# Surface impedance of a metal plate of finite thickness

A plate of thickness $t$ and conductivity $\sigma$, with a magnetic field of angular frequency $\omega$ on one face and none on the other, has the surface impedance per square

$$Z_s=R+j\omega L=\frac{1+j}{\sigma\delta}\coth\frac{(1+j)t}{\delta},\qquad \delta=\sqrt{\frac{2}{\omega\mu_0\sigma}}. \tag{1}$$

Here $R$ is the resistance and $L$ the internal inductance. For $t\ll\delta$ they reduce to $R\approx1/(\sigma t)$ and $L\approx\mu_0t/3$, and for $t\gg\delta$ to $R\approx1/(\sigma\delta)$ and $L\approx\mu_0\delta/2$.

**1. At "a plate": the premises.** The range of validity is set by four premises.

- The plate fills $0\le z\le t$, has flat faces and is unbounded in $x$ and $y$. The fields depend on $z$ alone, with $\mathbf E=E(z)\,\hat{\mathbf x}$ and $\mathbf H=H(z)\,\hat{\mathbf y}$.
- The metal has permeability $\mu_0$ and obeys the local Ohm law $J=\sigma E$, with $\sigma$ real, uniform and independent of frequency.
- The fields are magnetoquasistatic: the displacement current is omitted from Ampère's law.
- The plate carries a current $K=\int_0^t J\,dz$ per unit width. The opposite current $-K$ returns in a parallel plane at $z<0$, and there is no other source of field.

Complex amplitudes are peak values with the time factor $e^{j\omega t}$, where $j^2=-1$ and $\omega>0$. An inductive reactance is then positive. The face $z=0$ is called the front and $z=t$ the back.

**2. At "on one face": the return current decides this.** By Ampère's law and reflection symmetry, a layer carrying $J\,dz$ along $x$ produces $H=+J\,dz/2$ on its side of smaller $z$ and $-J\,dz/2$ on its side of larger $z$, at any distance. Summed over its layers, the plate contributes $+K/2$ at the front and $-K/2$ at the back, however the current is distributed. The return plane contributes $+K/2$ at both faces. Adding the contributions gives the boundary conditions

$$H(0)=K,\qquad H(t)=0. \tag{2}$$

**3. At the factor $1+j$: a square root of $j$.** For the chosen field directions, $\nabla\times\mathbf E=E'\,\hat{\mathbf y}$ and $\nabla\times\mathbf H=-H'\,\hat{\mathbf x}$, where the prime means $d/dz$. The laws of Faraday and Ampère become

$$E'=-j\omega\mu_0H,\qquad H'=-\sigma E. \tag{3}$$

Differentiating the second equation and inserting the first gives

$$H''=\gamma^2H,\qquad \gamma^2=j\omega\mu_0\sigma=\frac{2j}{\delta^2}.$$

The last equality defines the skin depth $\delta$. Since $(1+j)^2=2j$, the root with positive real part is $\gamma=(1+j)/\delta$. The solution $e^{-\gamma z}$ thus falls by a factor $e$ and lags by one radian over each distance $\delta$.

**4. At the hyperbolic cotangent: start from the back face.** The general solution can be written as

$$H=A\sinh\gamma(t-z)+B\cosh\gamma(t-z).$$

The condition $H(t)=0$ requires $B=0$, and $H(0)=K$ then gives $A=K/\sinh\gamma t$. The division is allowed because the zeros of $\sinh$ lie on the imaginary axis, whereas $\gamma t$ has a positive real part. With $J=-H'$ from (3),

$$H(z)=K\,\frac{\sinh\gamma(t-z)}{\sinh\gamma t},\qquad J(z)=\gamma K\,\frac{\cosh\gamma(t-z)}{\sinh\gamma t}. \tag{4}$$

The surface impedance is defined as the ratio of the tangential fields at the front face:

$$Z_s\equiv\frac{E(0)}{H(0)}=\frac{J(0)}{\sigma K}=\frac{\gamma}{\sigma}\coth\gamma t.$$

Inserting $\gamma=(1+j)/\delta$ gives (1). The current density remains finite at the back face, where the magnetic field vanishes: (4) gives $J(t)/J(0)=1/\cosh\gamma t$.

**5. At "per square": which voltage is meant.** A patch of length $\ell$ along the current and width $w$ carries $I=Kw$. The line integral of the electric field along its front face is $V=E(0)\,\ell$, so

$$\frac VI=Z_s\,\frac{\ell}{w}.$$

A square patch of any size has the impedance $Z_s$. The choice of the front face matters: the field averaged over the thickness is $K/(\sigma t)$ at every frequency, by the definition of $K$, and contains no information about the skin effect.

**6. At the names "resistance" and "internal inductance": an energy balance.** Let a star denote the complex conjugate. From (3),

$$(EH^*)'=E'H^*+E\,(H^*)'=-j\omega\mu_0|H|^2-\sigma|E|^2.$$

Integrate from $0$ to $t$. On the left the back face contributes nothing, because $H(t)=0$, and the front face contributes $-E(0)H^*(0)=-Z_s|K|^2$. Equating real and imaginary parts gives

$$R=\frac{1}{\sigma|K|^2}\int_0^t|J|^2\,dz,\qquad L=\frac{\mu_0}{|K|^2}\int_0^t|H|^2\,dz. \tag{5}$$

Hence $\tfrac12R|K|^2$ is the time-averaged Joule power per unit area, and $\tfrac14L|K|^2$ is the time-averaged magnetic energy per unit area stored inside the metal. This is the meaning of "internal": the energy in the gap between the plate and the return plane is not part of $L$.

**7. At the separation into $R$ and $L$.** Put $\xi=t/\delta$ and $u=\gamma t=(1+j)\xi$. Multiply the numerator and denominator of $\coth u=\cosh u/\sinh u$ by $\sinh u^*$. Since $u+u^*=2\xi$ and $u-u^*=2j\xi$, the product formulas for hyperbolic functions give

$$\coth u=\frac{\sinh2\xi-j\sin2\xi}{\cosh2\xi-\cos2\xi}.$$

Multiplication by $(1+j)/(\sigma\delta)$ yields

$$R=\frac{F(\xi)}{\sigma\delta},\qquad F(\xi)=\frac{\sinh2\xi+\sin2\xi}{\cosh2\xi-\cos2\xi}, \tag{6}$$

$$L=\frac{\mu_0\delta}{2}\,G(\xi),\qquad G(\xi)=\frac{\sinh2\xi-\sin2\xi}{\cosh2\xi-\cos2\xi}. \tag{7}$$

In (7) the definition of $\delta$ was used in the form $1/(\omega\sigma\delta)=\mu_0\delta/2$.

**8. At "for $t\ll\delta$": the expansion written out.** Equation (1) is $Z_s=u\coth u/(\sigma t)$. The function $u\coth u$ is even and tends to 1 at the origin, so its series is $1+a_1u^2+a_2u^4+a_3u^6+\dots$. Multiplying this by the series of $(\sinh u)/u$ must reproduce that of $\cosh u$. Comparison of equal powers gives

$$a_1+\frac1{3!}=\frac1{2!},\qquad a_2+\frac{a_1}{3!}+\frac1{5!}=\frac1{4!},\qquad a_3+\frac{a_2}{3!}+\frac{a_1}{5!}+\frac1{7!}=\frac1{6!},$$

so that $a_1=1/3$, $a_2=-1/45$ and $a_3=2/945$. The nearest poles are at $u=\pm j\pi$, and the series therefore converges for $\xi<\pi/\sqrt2$.

The powers $u^2=2j\xi^2$, $u^4=-4\xi^4$ and $u^6=-8j\xi^6$ are alternately imaginary and real:

$$\sigma t\,Z_s=1+\frac{2j}{3}\xi^2+\frac{4}{45}\xi^4-\frac{16j}{945}\xi^6+O(\xi^8).$$

Taking the real part, and dividing the imaginary part by $\omega$ with the help of $\xi^2/(\omega\sigma t)=\mu_0t/2$, gives

$$R=\frac1{\sigma t}\left[1+\frac4{45}\left(\frac t\delta\right)^4+O(\xi^8)\right], \tag{8}$$

$$L=\frac{\mu_0t}{3}\left[1-\frac8{315}\left(\frac t\delta\right)^4+O(\xi^8)\right]. \tag{9}$$

As $\omega\to0$, the resistance tends to the sheet resistance $1/(\sigma t)$ and the internal inductance to $\mu_0t/3$, which is independent of the conductivity. Because $\xi^4\propto\omega^2$, both leading corrections are quadratic in frequency.

**9. At the numbers $1/3$ and $4/45$: where they come from.** Let $s=z/t$. At zero frequency the current is uniform and the field falls linearly, $H=K(1-s)$. Equation (5) then gives

$$L=\mu_0t\int_0^1(1-s)^2\,ds=\frac{\mu_0t}{3}.$$

At finite frequency write $J=(K/t)[1+g(s)]$. The eddy-current part $g$ has zero mean, since the total current is $K$. The cross term in $|1+g|^2$ therefore integrates to zero, and (5) becomes

$$\sigma tR=1+\int_0^1|g|^2\,ds.$$

Any redistribution of the current thus raises $R$ above $1/(\sigma t)$. To leading order, Faraday's law in (3) may be evaluated with the linear field, which gives $dg/ds=-2j\xi^2(1-s)$. Integrating, and fixing the constant by the zero mean,

$$g=j\xi^2\left[(1-s)^2-\frac13\right],\qquad \int_0^1|g|^2\,ds=\xi^4\left(\frac15-\frac29+\frac19\right)=\frac4{45}\,\xi^4.$$

This reproduces (8) and explains the absence of a $\xi^2$ term: the eddy current is of order $\xi^2$, and the extra loss is quadratic in it.

**10. At the boundary condition again: the $1/3$ depends on it.** Suppose instead that the return current is shared equally between planes on the two sides, so that $H(0)=-H(t)=K/2$. The field is then odd about the midplane and vanishes there. Each half is a one-sided plate of thickness $t/2$ carrying $K/2$, which gives

$$\frac{E(0)}{K}=\frac{\gamma}{2\sigma}\coth\frac{\gamma t}{2}.$$

The low-frequency resistance is still $1/(\sigma t)$, but the internal inductance is $\tfrac12\,\mu_0(t/2)/3=\mu_0t/12$.

**11. At "for $t\gg\delta$": the limit is not approached monotonically.** For the one-sided plate, $\coth u-1=2/(e^{2u}-1)$, whose modulus is at most $2/(e^{2\xi}-1)$. As $\xi\to\infty$, therefore,

$$R\to\frac1{\sigma\delta},\qquad L\to\frac{\mu_0\delta}{2}. \tag{10}$$

At fixed frequency, the dependence of $R$ on thickness is that of $F$. The quotient rule, with $\cosh^2-\sinh^2=\cos^2+\sin^2=1$, gives

$$\frac{dF}{d\xi}=-\frac{4\sinh2\xi\,\sin2\xi}{(\cosh2\xi-\cos2\xi)^2}.$$

The derivative changes from negative to positive at $\xi=n\pi/2$ with $n$ odd, where $F=\tanh(n\pi/2)$. The lowest of these minima has $n=1$. The thickness of least resistance is thus $t=\pi\delta/2$, and there $R$ is 0.917 times the thick-plate value.

**12. In numbers: a plane 1 µm thick at 10 GHz.** A copper plane is represented by a model metal that obeys the premises of comment 1, with an assumed conductivity of 6.0 × 10⁷ S/m. The results below belong to this model. Inside the metal, the ratio of the omitted term $\omega\varepsilon_0|E|$ to the conduction current density $\sigma|E|$ is 9.3 × 10⁻⁹.

The skin depth is 0.650 µm, so $\xi$ = 1.54. The current density at the back face has 45.0 % of its amplitude at the front. Equations (6) and (7) give

$Z_s$ = (23.5 + $j$ 23.3) mΩ per square.

The table compares the full result with its limiting forms; deviations are measured from the full result.

| Formula | $R$ (mΩ per square) | Deviation of $R$ (%) | $L$ (pH per square) | Deviation of $L$ (%) |
|---|---|---|---|---|
| Full result, (6) and (7) | 23.5 | – | 0.370 | – |
| Thin plate, (8) through $\xi^4$ and $L=\mu_0t/3$ | 25.0 | 6.1 | 0.419 | 13.2 |
| Thick plate, (10) | 25.7 | 9.0 | 0.408 | 10.3 |

The plane is between one and two skin depths thick, and both limiting forms overestimate both quantities. Its resistance is 1.41 times the direct-current value of 16.7 mΩ per square. The thickness of least resistance at this frequency is 1.02 µm, and no change of thickness can lower the resistance of the model plane by as much as 1 %.

The full resistance (6) is compared with its limiting forms in the plot, where the thickness varies while the frequency stays at 10 GHz and the conductivity at 6.0 × 10⁷ S/m. The thin-plate form (8) follows the full result up to about one skin depth, 0.650 µm, and overestimates it increasingly beyond that, whereas the direct-current value always lies below it. The full result dips under the thick-plate value of 25.7 mΩ per square, passes through a shallow minimum at $t=\pi\delta/2$ = 1.02 µm and then rises back toward that value.

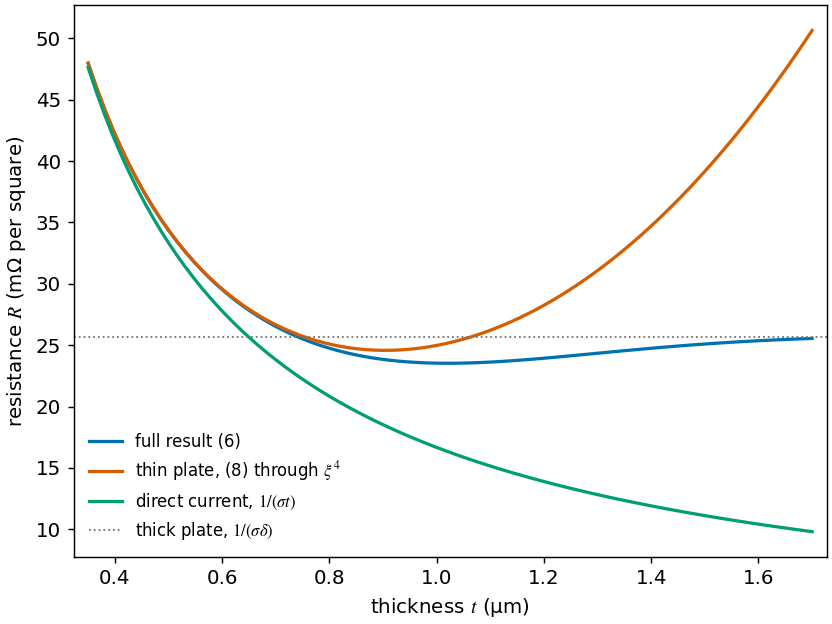

